# Choosing the laser ratio for a Raman rotation

An atom is rotated from $|0\rangle$ towards $|1\rangle$ by two lasers, both far detuned from one excited level. Laser 1 (Rabi frequency $\Omega_1$) couples $|0\rangle$ to that level; laser 2 ($\Omega_2$) couples $|1\rangle$ to it. Any scattered photon counts as loss.

The curves are the leading-order model for smooth pulses with compensated light shifts. You can set $\Omega_1:\Omega_2$ to 1:2 or 1:1, and the ratio stays fixed during a pulse.

**Which ratio loses less in a rotation of 100°, and which in one of 180°? Estimate the difference in total loss each time.**

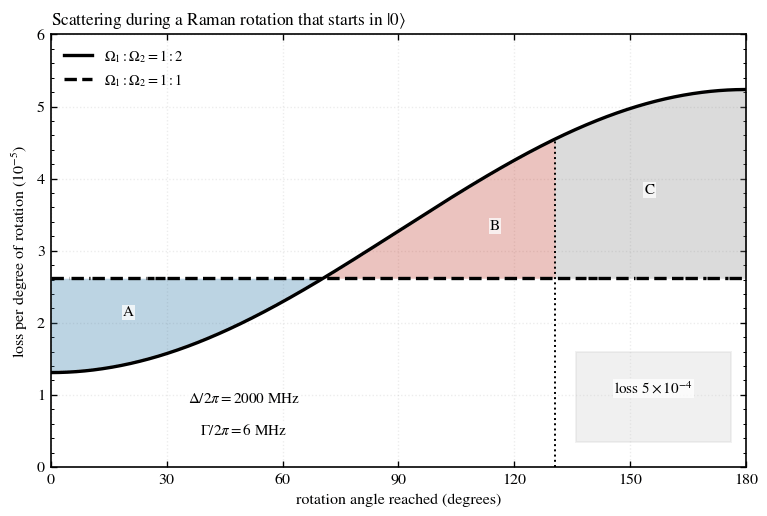

## Solution

The vertical axis gives loss per degree, so the total loss is the area under a curve from zero to the final angle. The shaded areas are therefore differences in loss.

**100°.** In region A the solid curve runs below the dashed one. The gap is about 1.3 at the left edge, 0.95 halfway and 0 at the crossing near 70°. Simpson's rule gives a mean gap of $(1.3+4\times0.95+0)/6=0.85$, so

$$A\approx 70\times0.85\times10^{-5}\approx6.0\times10^{-4}.$$

From the crossing to 100°, the solid curve gives back a near-triangle of B:

$$\tfrac12\times30\times1.0\times10^{-5}=1.5\times10^{-4}.$$

The 1:2 ratio still wins, by about $4.5\times10^{-4}$, although at 100° it is already scattering faster.

**180°.** All of B now counts. As a triangle it is $\tfrac12\times60\times1.9\times10^{-5}\approx5.7\times10^{-4}$, which cancels A within reading accuracy. The dotted line thus marks the break-even rotation: read its angle, and you have the rule for choosing the ratio.

What remains is C, about 50° wide with a mean height of 2.4:

$$C\approx50\times2.4\times10^{-5}=1.2\times10^{-3}.$$

The 1:1 ratio wins by this amount. Its own total is $180\times2.6\times10^{-5}\approx4.7\times10^{-3}$, so 1:2 would cost about a quarter more.

**Why the ranking changes.** Early on, the atom is mostly in $|0\rangle$, where the 1:2 setting has its weaker laser. Later it is mostly in $|1\rangle$, exposed to the stronger one.